\section*{Worked problem: thermal conductivity of a silicon model from the Evans heat field}

\paragraph{Problem.}
A classical model of silicon has $N$ atoms of mass $m$ on a diamond lattice, in a periodic cube of volume $V$ with 10 lattice parameters per edge; the assumed lattice parameter is $a=0.54$ nm. The total momentum is zero. The potential energy is a sum of many-body site energies $U_j$, each an inversion-invariant function of the vectors from atom $j$ to neighbours within less than half the edge.

(a) Construct a force, linear in a uniform field $\mathbf F_e$ of dimension inverse length, that drives a heat current $\mathbf J_Q$ while conserving momentum and phase volume. Relate the current to the conductivity $\kappa$.

(b) Two independent thermostatted runs at $T=750$ K, with fields $F_1=2.0 \times 10^{5}\ \mathrm{m^{-1}}$ and $F_2=4.0 \times 10^{5}\ \mathrm{m^{-1}}$ along $x$, give the made-up mean currents $J_1=9.9 \times 10^{9}\ \mathrm{W\,m^{-2}}$ and $J_2=2.08 \times 10^{10}\ \mathrm{W\,m^{-2}}$, each with standard error $\sigma_J=2 \times 10^{8}\ \mathrm{W\,m^{-2}}$. Find $\kappa$ and its error.

(c) Find the power that the thermostat removes in the second run.

Assume that the thermostat conserves momentum and leaves the linear response unchanged, and that the steady current is a cubic polynomial in the field over this range.

\paragraph{Solution.}
(a) Define $\mathbf v_i=\mathbf p_i/m$, $e_i=p_i^2/2m+U_i$, $H_0=\sum_i e_i$, $\mathbf r_{ij}=\mathbf r_i-\mathbf r_j$ and $\mathbf g_{ij}=-\partial U_j/\partial\mathbf r_i$. Without the field, the force on atom $i$ is $\sum_j\mathbf g_{ij}$, including $j=i$, and
\begin{equation}
\dot e_i=\sum_j(\mathbf g_{ij}\cdot\mathbf v_i-\mathbf g_{ji}\cdot\mathbf v_j).
\end{equation}
Differentiating $\sum_i\mathbf r_ie_i$ for a free cluster and exchanging $i$ and $j$ in the last term gives the energy current, which at zero total momentum is the heat current:
\begin{equation}
V\mathbf J_Q=\sum_i e_i\mathbf v_i+\sum_{i,j}\mathbf r_{ij}\,(\mathbf g_{ij}\cdot\mathbf v_i).
\end{equation}
This carries over to the periodic cube with minimum-image vectors $\mathbf r_{ij}$. Choose $\mathbf D_i$ as the coefficient of $\mathbf v_i$ in $V\mathbf J_Q\cdot\mathbf F_e$, and subtract its particle average $\bar{\mathbf D}$:
\begin{equation}
\mathbf D_i=e_i\mathbf F_e+\sum_j\mathbf g_{ij}\,(\mathbf r_{ij}\cdot\mathbf F_e),\qquad
\dot{\mathbf r}_i=\mathbf v_i,\qquad
\dot{\mathbf p}_i=\sum_j\mathbf g_{ij}+\mathbf D_i-\bar{\mathbf D}.
\end{equation}
The added forces sum to zero, so $\sum_i\mathbf v_i=0$ persists. Since $\mathbf D_i$ depends on momentum through $e_i$, the phase-space divergence and the energy input are
\begin{align}
\sum_i\frac{\partial}{\partial\mathbf p_i}\cdot\dot{\mathbf p}_i&=\Bigl(1-\frac1N\Bigr)\mathbf F_e\cdot\sum_i\mathbf v_i=0,\\
\dot H_0&=\sum_i\mathbf v_i\cdot(\mathbf D_i-\bar{\mathbf D})=V\mathbf J_Q\cdot\mathbf F_e.\label{eq:evans-power}
\end{align}

Switch on the field along $x$ at $t=0$ in the canonical distribution $\rho_0\propto\exp(-H_0/k_BT)$. Because the flow is incompressible, the first-order source in Liouville's equation is $\rho_0\dot H_0/k_BT$. Propagating it with the field-free dynamics gives
\begin{equation}
\langle J_{Qx}(t)\rangle=\frac{VF_e}{k_BT}\int_0^t\langle J_{Qx}(s)J_{Qx}(0)\rangle_0\,ds.
\end{equation}
By the Green--Kubo formula the integral, assumed convergent, tends to $\kappa k_BT^2/V$. The steady current therefore obeys
\begin{equation}
\kappa=\lim_{F_e\to0}\frac{\langle J_{Qx}\rangle}{TF_e}.
\end{equation}

(b) Inversion symmetry makes the current odd in $F_e$, so $\kappa_n=J_n/(TF_n)=\kappa+bF_n^2$ for $n=1,2$, with constant $b$ and errors $\sigma_n=\sigma_J/(TF_n)$:
\begin{align}
\kappa_1&=(66.0\pm1.3)\ \mathrm{W\,m^{-1}K^{-1}},\\
\kappa_2&=(69.3\pm0.7)\ \mathrm{W\,m^{-1}K^{-1}}.
\end{align}
Eliminating $b$ and adding the independent errors in quadrature gives, for the model,
\begin{align}
\kappa&=\frac{F_2^2\kappa_1-F_1^2\kappa_2}{F_2^2-F_1^2}=64.9\ \mathrm{W\,m^{-1}K^{-1}},\\
\sigma_\kappa&=\frac{\sqrt{F_2^4\sigma_1^2+F_1^4\sigma_2^2}}{F_2^2-F_1^2}=1.8\ \mathrm{W\,m^{-1}K^{-1}}.
\end{align}

The plot below shows the apparent conductivity $J_{Qx}/(TF_e)=\kappa+bF_e^2$ through the two runs at $T=750$ K, with curves one standard error above and below it, propagated from $\sigma_1$ and $\sigma_2$. The run at the stronger field is the more precise, but lies $4.4\ \mathrm{W\,m^{-1}K^{-1}}$ above the zero-field limit. Extrapolating to $F_e=0$ removes this nonlinear contribution at the cost of an error $\sigma_\kappa$ larger than that of either run.

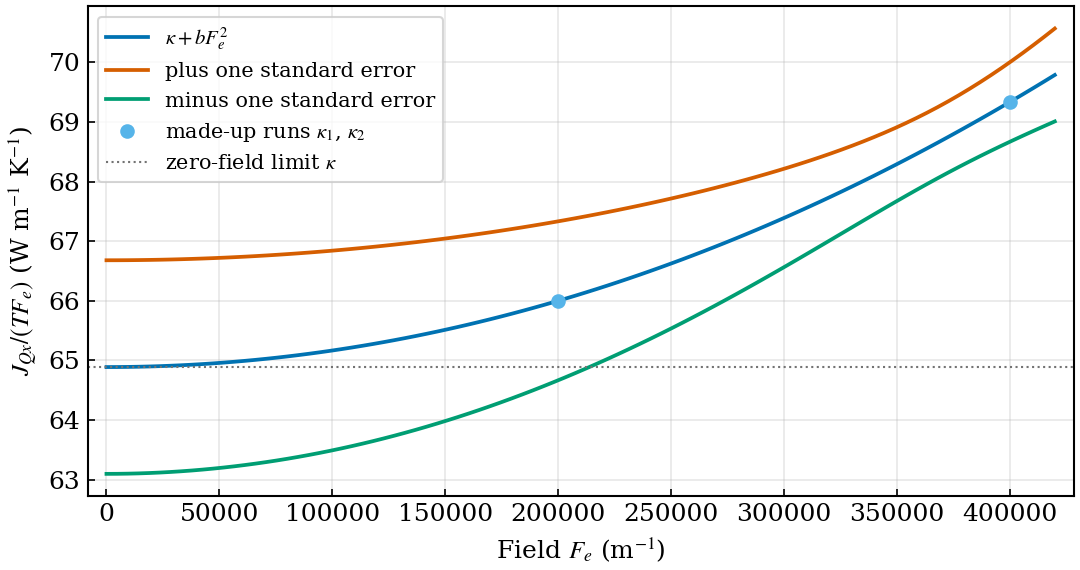

(c) In the steady state the thermostat removes the mean input of Eq.~\eqref{eq:evans-power}. With $V=(10\,a)^3=1.57 \times 10^{-25}\ \mathrm{m^3}$, this power is
\begin{equation}
P=VJ_2F_2=1.31 \times 10^{-9}\ \mathrm{W}.
\end{equation}